\section*{Step flow or island nucleation: a one-site terrace for SrTiO$_3$(001)}

\subsection*{1. Premises and units}

A vicinal SrTiO$_3$(001) surface consists of terraces of width $l$, separated by steps one cubic cell high.

\begin{itemize}
\item Lengths are in units of the lattice constant $a$, and densities are per surface cell.
\item The flux $F$ is in monolayers per second. One monolayer is one layer of cells and takes the time $1/F$.
\item The assumed model has a single mobile species, called the adatom, which carries one formula unit.
\item $D$ is the hop rate to one given neighbour cell, which equals the diffusion coefficient in units of $a^2$ per second. We assume $D=\nu e^{-E_D/kT}$ with constant $\nu$ and $E_D>0$.
\item There is no desorption. Both steps absorb every adatom that reaches them, so the density at the steps is zero and the density $n$ on the terrace is the excess over the steps.
\item Step motion and capture by islands are left out of the diffusion balance.
\end{itemize}

\subsection*{2. The one-site terrace}

Keep one site, at mid-terrace. Its distance to either step is $l/2$, so the second difference of the density gives an exchange rate $D/(l/2)^2=4D/l^2$ with each step:
\begin{equation}
\frac{dn}{dt}=F-\frac{8D}{l^2}\,n .
\end{equation}
Starting from an empty terrace,
\begin{equation}
n(t)=\bar n\left(1-e^{-t/\tau}\right),\qquad \tau=\frac{l^2}{8D},\qquad \bar n=F\tau=\frac{Fl^2}{8D}.
\label{eq:peak}
\end{equation}
The ratio of $\tau$ to the monolayer time $1/F$ is $\bar n$ itself. For $\bar n\ll1$ the steady value $\bar n$ may therefore be used for the whole monolayer.

\subsection*{3. Nucleation}

A critical nucleus has $i$ adatoms and becomes stable by gaining one more. Let $E_i\ge 0$ be its binding energy relative to $i$ separate adatoms, so $E_1=0$. With critical nuclei in equilibrium with the adatoms, and statistical weight one, their density is $n^i e^{E_i/kT}$ (Walton relation). The nucleation rate per cell is
\begin{equation}
\omega=\sigma D\,n^{i+1}e^{E_i/kT},
\end{equation}
with an assumed constant capture number $\sigma$.

The one-site model assigns $n=\bar n$ to the whole area $l^2$. The mean number of nuclei formed there per monolayer is
\begin{equation}
N=\frac{l^2\omega}{F}
=\frac{\sigma}{8^{\,i+1}}\left(\frac{F}{D}\right)^{i} l^{\,2(i+2)}\,e^{E_i/kT}.
\end{equation}
$N$ grows with $l$. Define step flow by $N<1$. The critical width follows from $N=1$:
\begin{equation}
l_c=\left(\frac{8^{\,i+1}}{\sigma}\right)^{\frac{1}{2(i+2)}}
\left(\frac{D}{F}\right)^{\frac{i}{2(i+2)}}
\exp\!\left[-\frac{E_i}{2(i+2)kT}\right].
\label{eq:lc}
\end{equation}
Terraces with $l<l_c$ grow by step flow. For $i=1$ this is $l_c=(64D/\sigma F)^{1/6}$.

\subsection*{4. Transition temperature against miscut}

Steps of height $a$ give the miscut angle $\theta$ through $\tan\theta=1/l$. Inserting $D(T)$ in \eqref{eq:lc}, at fixed $F$,
\begin{equation}
\frac{d\ln l_c}{d(1/kT)}=-\frac{iE_D+E_i}{2(i+2)} .
\label{eq:slope}
\end{equation}
The slope of $\ln\tan\theta_c=-\ln l_c$ has the same magnitude and a positive sign. Solving $N=1$ for the temperature at given $l$,
\begin{equation}
kT_c=\frac{iE_D+E_i}{\,i\ln(\nu/F)+(i+1)\ln 8-\ln\sigma-2(i+2)\ln l\,},
\label{eq:tc}
\end{equation}
provided the denominator is positive. Since $l_c$ rises with $T$, step flow holds for $T>T_c$.

\subsection*{5. Numbers}

Conditions: $T=1000$ K and $F=0.1$ monolayers per second. Assumed parameters: $\nu=10^{13}\,\mathrm{s^{-1}}$, $E_D=1.0$ eV, $\sigma=1$, and, for the case $i=2$, $E_2=0.6$ eV. These give $D=91.2$ hops per microsecond to a given neighbour.

The length unit is $a=3.905$ \AA, the compiled room-temperature value (Yubo Zhang 2017), held fixed here.

\begin{center}
\begin{tabular}{lcc}
\hline
 & $i=1$ & $i=2$\\
\hline
$l_c$ (cells) & 62.3 & 159\\
$l_c$ (nm) & 24.3 & 62.0\\
$\theta_c$ (degrees) & 0.920 & 0.361\\
$\bar n$ at $l_c$ (adatoms per million cells) & 0.531 & 3.45\\
$(iE_D+E_i)/[2(i+2)]$ (eV) & 0.167 & 0.325\\
$T_c$ at miscut $1^\circ$ (K) & 959 & 787\\
$T_c$ at miscut $2^\circ$ (K) & 713 & 688\\
\hline
\end{tabular}
\end{center}

The condition $\bar n\ll1$ is met in both columns. In each column the two transition temperatures return the slope \eqref{eq:slope}: divide the difference of $\ln l$ by the difference of $1/kT_c$.

The critical miscut falls with rising temperature for both nucleus sizes, and step flow holds above each curve. Plotted is $\theta_c(T)$ at fixed $F=0.1$ monolayers per second, with $\nu=10^{13}\,\mathrm{s^{-1}}$, $E_D=1.0$ eV, $\sigma=1$ and, for $i=2$, $E_2=0.6$ eV. The horizontal lines mark miscuts of $1^\circ$ and $2^\circ$, and they meet the curves at the transition temperatures of the table.

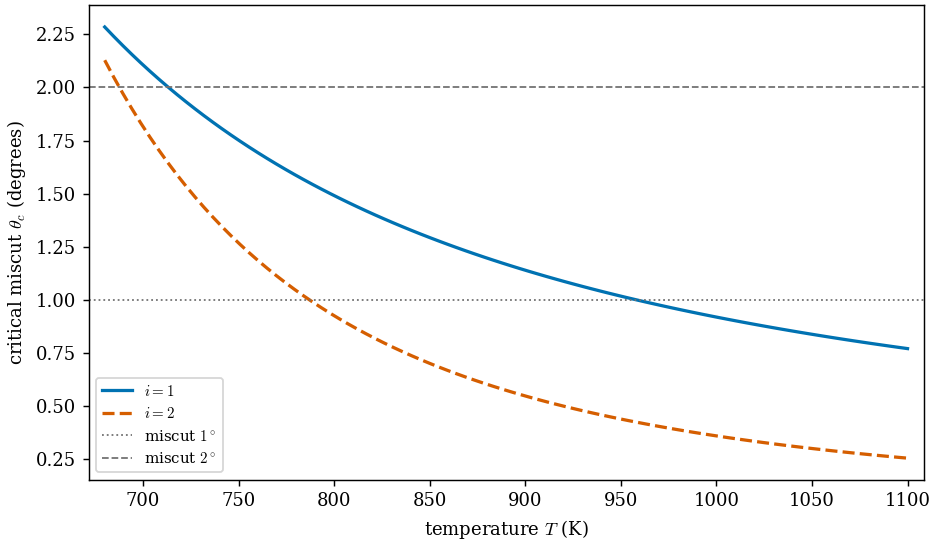

\subsection*{6. Comparison with the full terrace}

\paragraph{Density.} With a continuous coordinate $x$ the steady balance is $Dn''+F=0$ with $n(0)=n(l)=0$, hence
\begin{equation}
n(x)=\frac{F}{2D}\,x(l-x),\qquad n(l/2)=\frac{Fl^2}{8D}.
\end{equation}
The one-site density \eqref{eq:peak} equals the peak of the full profile.

\paragraph{Nuclei.} Integrating $\omega$ over the area $l^2$ gives
\begin{equation}
N_{\rm full}=\frac{l}{F}\int_0^l\omega\,dx
=\sigma\,\frac{B(i+2,i+2)}{2^{\,i+1}}\left(\frac{F}{D}\right)^i l^{\,2(i+2)}e^{E_i/kT},
\end{equation}
where $B$ is the beta function. The powers of $l$ and $F/D$ and the exponential are those of the one-site model. The prefactor alone changes, so
\begin{equation}
\frac{l_c^{\rm full}}{l_c}=\left[4^{\,i+1}B(i+2,i+2)\right]^{-\frac{1}{2(i+2)}} .
\end{equation}
This ratio is 1.11 for $i=1$ and 1.10 for $i=2$, whatever $T$ and $F$. It exceeds one because $n(x)$ lies below its peak everywhere except at mid-terrace, so the full terrace forms fewer nuclei.

The slope \eqref{eq:slope} is unchanged. The transition temperature shifts: in \eqref{eq:tc}, $(i+1)\ln8$ becomes $\ln[2^{i+1}/B(i+2,i+2)]$. For $i=1$ and a miscut of $1^\circ$, $T_c$ falls from 959 K to 911 K.

\paragraph{Discrete cells.} Let $l$ be an integer, with adatom sites $j=1,\dots,l-1$ between absorbing columns $0$ and $l$. The balance
\begin{equation}
D(n_{j+1}-2n_j+n_{j-1})+F=0
\end{equation}
is solved by $n_j=Fj(l-j)/(2D)$. For $l=2$ there is one site per row, with $n_1=F/(2D)$, which is \eqref{eq:peak} at $l=2$. For $l=4$ the three densities are $\tfrac32,\,2,\,\tfrac32$ in units of $F/D$, and the middle one is again $l^2/8$.

For $i=1$, summing over the sites of $l$ rows gives
\begin{equation}
N_{\rm cells}=\frac{\sigma F}{D}\,\frac{l^6-l^2}{120}
=N_{\rm full}\left(1-l^{-4}\right).
\end{equation}
The sixth power, and with it the exponent $1/6$ of $D/F$, is thus the limit of large $l$ on the discrete terrace.

\subsection*{7. Reading the two exponents}

At fixed temperature $l_c\propto F^{-q}$ with
\begin{equation}
q=\frac{i}{2(i+2)},\qquad i=\frac{4q}{1-2q}.
\end{equation}
Within the model, the flux dependence at fixed $T$ gives $i$, and the slope \eqref{eq:slope} at fixed $F$ then gives the sum $iE_D+E_i$. For $i=1$ this sum is $E_D$. For $i\ge2$ the slope does not separate $E_D$ from $E_i$.